\section*{Office hours: how merged islands smooth a film}

\textbf{Lecturer:} Take point nuclei scattered at random on a plane, with mean density $N$ and no correlation between their positions. All start at the same moment, and each grows into a hemisphere of radius $R$. The film is the union of these hemispheres, and no further nuclei form. Heights $h$ are measured from the substrate, and bare substrate has $h=0$. Roughness means the standard deviation of $h$ over an area large enough for area fractions to equal probabilities.

\textbf{Student:} Nothing diffuses and nothing is polished. Why should such a film get smoother as it grows?

\textbf{Lecturer:} Four problems will answer that, and a fifth will put the answer to work.

\subsection*{Problem 1: the height deficit}

Let $D=R-h$ be the depth of a surface point below the island tops. Find the probability that $D$ exceeds $d$.

\subsection*{Solution 1}

\textbf{Lecturer:} A hemisphere whose centre lies a lateral distance $r<R$ away reaches the height $\sqrt{R^2-r^2}$ above our point. This falls with $r$, so the nearest nucleus sets the surface.

\textbf{Student:} Then I need the distribution of the nearest distance. Put $M$ nuclei independently into an area $M/N$. Each misses a circle of radius $r$ with probability $1-\pi N r^2/M$.

\textbf{Lecturer:} Now let the area grow at fixed $N$:
\begin{equation}
P(\text{nearest distance}>r)=\lim_{M\to\infty}\left(1-\frac{\pi N r^2}{M}\right)^{M}=e^{-\pi N r^2}.
\end{equation}
For $0\le d<R$, the deficit exceeds $d$ when $r^2>R^2-(R-d)^2=2Rd-d^2$. With $a=\pi N R^2$, the mean number of nuclei within a distance $R$,
\begin{equation}
P(D>d)=\exp\left[-a\left(\frac{2d}{R}-\frac{d^2}{R^2}\right)\right],\qquad 0\le d<R .
\end{equation}
For $d\ge R$ the probability is zero.

\textbf{Student:} As $d$ approaches $R$ your formula tends to $e^{-a}$, not to zero.

\textbf{Lecturer:} That jump is the bare substrate. A fraction $e^{-a}$ of the area has no nucleus within $R$, and there $D=R$.

\subsection*{Problem 2: roughness at any coverage}

Find the standard deviation $\sigma$ of the height without assuming that $a$ is large.

\subsection*{Solution 2}

\textbf{Student:} Since $h=R-D$, the heights and the deficits have the same variance. I could differentiate the probability to get a density, but the jump is a nuisance.

\textbf{Lecturer:} Avoid the density. For a non-negative quantity,
\begin{equation}
\langle D\rangle=\int_0^\infty P(D>d)\,\mathrm{d}d,\qquad
\langle D^2\rangle=2\int_0^\infty d\,P(D>d)\,\mathrm{d}d ,
\end{equation}
and the jump is included. Substitute $y=1-d/R$, which turns the exponent into $-a(1-y^2)$, and define
\begin{equation}
J(a)=\int_0^1 e^{-a(1-y^2)}\,\mathrm{d}y .
\end{equation}

\textbf{Student:} Then $\langle D\rangle=RJ$. In the second moment $d$ becomes $R(1-y)$, and the part with $y$ integrates directly:
\begin{equation}
\frac{\langle D^2\rangle}{R^2}=2J-2\int_0^1 y\,e^{-a(1-y^2)}\,\mathrm{d}y=2J-\frac{1-e^{-a}}{a}.
\end{equation}

\textbf{Lecturer:} Subtract the square of the mean:
\begin{equation}
\sigma^2=R^2\left[2J(a)-J(a)^2-\frac{1-e^{-a}}{a}\right].
\end{equation}
This holds for every $a>0$ under the premises we began with.

\subsection*{Problem 3: the smoothing law}

Show that for large $a$ the deficit becomes exponentially distributed, and find the roughness with its first correction.

\subsection*{Solution 3}

\textbf{Lecturer:} Measure the deficit in units of
\begin{equation}
\delta=\frac{R}{2a}=\frac{1}{2\pi N R},\qquad z=\frac{d}{\delta}.
\end{equation}
The probability from Problem 1 becomes
\begin{equation}
P(D>z\delta)=\exp\left(-z+\frac{z^2}{4a}\right),\qquad 0\le z<2a .
\end{equation}
At fixed $z$ it tends to $e^{-z}$ as $a\to\infty$. That is the exponential law with mean $\delta$.

\textbf{Student:} I object. The moments integrate up to $z=2a$, where your small term $z^2/(4a)$ equals $a$. That isn't small.

\textbf{Lecturer:} A fair objection, so we bound the error. Let $t=z^2/(4a)$. In the allowed range $t\le z/2$, and $0\le e^t-1-t\le t^2e^t/2$. Replacing $e^t$ by $1+t$ therefore changes the probability by at most
\begin{equation}
\frac{t^2}{2}\,e^{t-z}\le\frac{z^4}{32a^2}\,e^{-z/2}.
\end{equation}
Integrated with weight 1 or $z$, this is of order $a^{-2}$. Extending the remaining integrals from $2a$ to infinity adds terms that carry a factor $e^{-2a}$. Hence
\begin{equation}
\frac{\langle D\rangle}{\delta}=\int_0^\infty e^{-z}\left(1+\frac{z^2}{4a}\right)\mathrm{d}z+O(a^{-2})=1+\frac{1}{2a}+O(a^{-2}),
\end{equation}
\begin{equation}
\frac{\langle D^2\rangle}{\delta^2}=2\int_0^\infty z\,e^{-z}\left(1+\frac{z^2}{4a}\right)\mathrm{d}z+O(a^{-2})=2+\frac{3}{a}+O(a^{-2}).
\end{equation}

\textbf{Student:} The mean square is $2\delta^2$ to leading order. So is the roughness $\sqrt2\,\delta$?

\textbf{Lecturer:} That is the root mean square depth below the island tops. Roughness is taken about the mean height, so the squared mean has to come off:
\begin{equation}
\frac{\sigma^2}{\delta^2}=1+\frac{2}{a}+O(a^{-2}),\qquad
\sigma=\frac{1}{2\pi N R}\left[1+\frac{1}{a}+O(a^{-2})\right].
\end{equation}
This also answers your first question. The distances to the nearest nuclei don't change during growth. For $r\ll R$ a nucleus at distance $r$ leaves a deficit close to $r^2/(2R)$, which shrinks as the sphere flattens.

\subsection*{Problem 4: when noise takes over}

Growth also adds random height errors. Let every point, bare ones included, receive an error $\eta$ with zero mean, uncorrelated with the geometric height. Let it build up in independent steps that add a variance $\ell\,\mathrm{d}R$ as the radius grows by $\mathrm{d}R$. Find, for large $a$, the radius at which noise overtakes geometry, and the minimum of the roughness.

\subsection*{Solution 4}

\textbf{Student:} Variances of independent steps add, so $\eta$ has variance $\ell R$. With no correlation to the geometry, the total roughness $w$ obeys
\begin{equation}
w^2=\sigma^2+\ell R .
\end{equation}

\textbf{Lecturer:} For large $a$ use $\sigma=\delta$. The geometric part falls as $R^{-2}$ and the noise part rises as $R$, so they cross once, at
\begin{equation}
R_\times=\left(\frac{1}{4\pi^2N^2\ell}\right)^{1/3}.
\end{equation}

\textbf{Student:} Then I stop growth at $R_\times$, where the large-$a$ roughness is at its minimum.

\textbf{Lecturer:} Check the derivative. Setting $\mathrm{d}(w^2)/\mathrm{d}R=-2\delta^2/R+\ell$ to zero gives $\ell R=2\delta^2$. At the minimum the noise variance is already twice the geometric one:
\begin{equation}
R_{\min}=2^{1/3}R_\times,\qquad w_{\min}^2=3\delta^2=\tfrac32\,\ell R_{\min}.
\end{equation}
The derivative is negative below $R_{\min}$ and positive above it, so this is a minimum of the large-$a$ law.

\subsection*{Problem 5: silicon nitride on an inhibited surface}

Silicon nitride nucleates at random gaps in an inhibitor layer, all at the start, and the inhibitor blocks later nucleation. Model the islands as hemispheres with $N=0.001$~nm$^{-2}$ and an assumed noise length $\ell=0.001$~nm. The total roughness must come down to $w_0=2$~nm. Find the island radius at which growth may stop, and the lowest nucleus density at which the minimum of the large-$a$ law still meets this target.

\subsection*{Solution 5}

\textbf{Student:} I set $\delta=w_0$ and get $R=1/(2\pi N w_0)=79.6$~nm. Done.

\textbf{Lecturer:} Put that radius into the full formula of Problem 2 and add the noise. The total is 2.13~nm, above the target. You left out the finite-$a$ correction and the noise. Compare three radii:

\begin{center}
\begin{tabular}{ccccc}
$R$ (nm) & $a$ & $\delta$ (nm) & $\sigma$ (nm) & $w$ (nm)\\
\hline
40 & 5.03 & 3.98 & 5.53 & 5.53\\
60 & 11.3 & 2.65 & 2.97 & 2.98\\
100 & 31.4 & 1.59 & 1.65 & 1.68
\end{tabular}
\end{center}

\textbf{Student:} In each row $\sigma$ lies above $\delta$, as the positive correction suggests. The target is passed between the second and third rows.

\textbf{Lecturer:} Solve $\sigma^2+\ell R=w_0^2$ in that interval, with the full $\sigma$. The result is
\begin{equation}
R=84.5\ \mathrm{nm},\qquad \langle h\rangle=R\,[1-J(a)]=82.5\ \mathrm{nm}.
\end{equation}
The second number is the mean film thickness at that moment.

\textbf{Student:} But $w$ vanishes at $R=0$ and exceeds the target in your first row. It must equal $w_0$ somewhere before that as well.

\textbf{Lecturer:} It does, while the roughness is still on its way up from zero. Stopping there would forgo the smoothing, so we take the crossing in the table's second interval.

\textbf{Student:} And if I keep growing?

\textbf{Lecturer:} In this model noise overtakes geometry at $R_\times=294$~nm. The minimum comes at $R_{\min}=370$~nm with $w_{\min}=0.745$~nm. The first correction to $\delta$ at $R_\times$ is $1/a$, or 0.369\%, so the large-$a$ law serves there.

Roughness is plotted here against the island radius for $N=0.001$~nm$^{-2}$ and $\ell=0.001$~nm, with the total $w$ computed from the full $\sigma$ and shown beside $\delta$ and the noise $\sqrt{\ell R}$. The total passes the target once on its way up and again on its way down, where it approaches $\delta$. Its minimum lies to the right of the point where the noise crosses $\delta$.

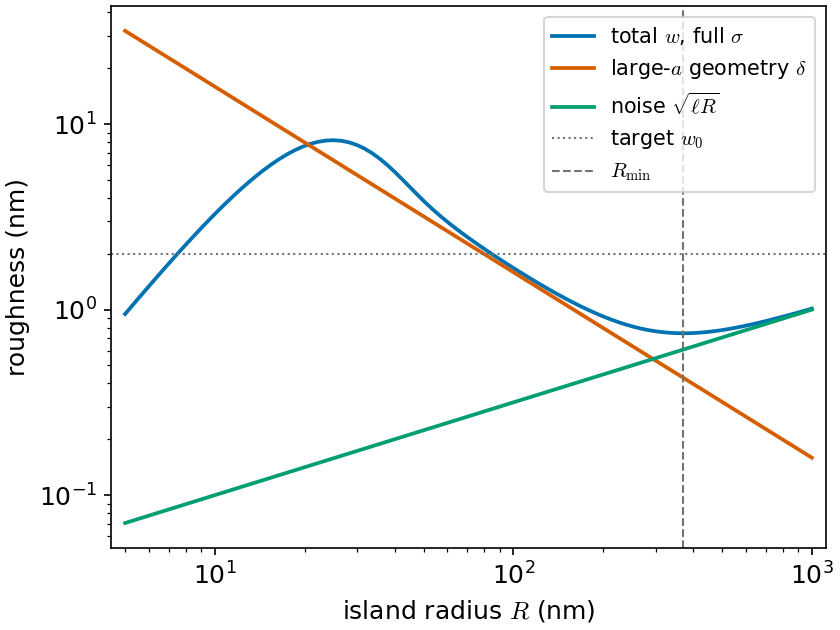

\textbf{Student:} A better inhibitor has fewer gaps. Can I still reach the target by growing longer?

\textbf{Lecturer:} Down to a limit. Set $w_{\min}=w_0$. Then $\delta=w_0/\sqrt3$ and $R_{\min}=2w_0^2/(3\ell)$. Insert both into $N=1/(2\pi R\delta)$:
\begin{equation}
N_{\mathrm c}=\frac{3\sqrt3\,\ell}{4\pi w_0^3}.
\end{equation}
That is 5.17\% of the given density. At this limit $a=1150$, so the large-$a$ law again applies near the minimum. Since $w_{\min}$ scales as $N^{-1/3}$, a lower density puts the minimum above the target, and longer growth can't repair it.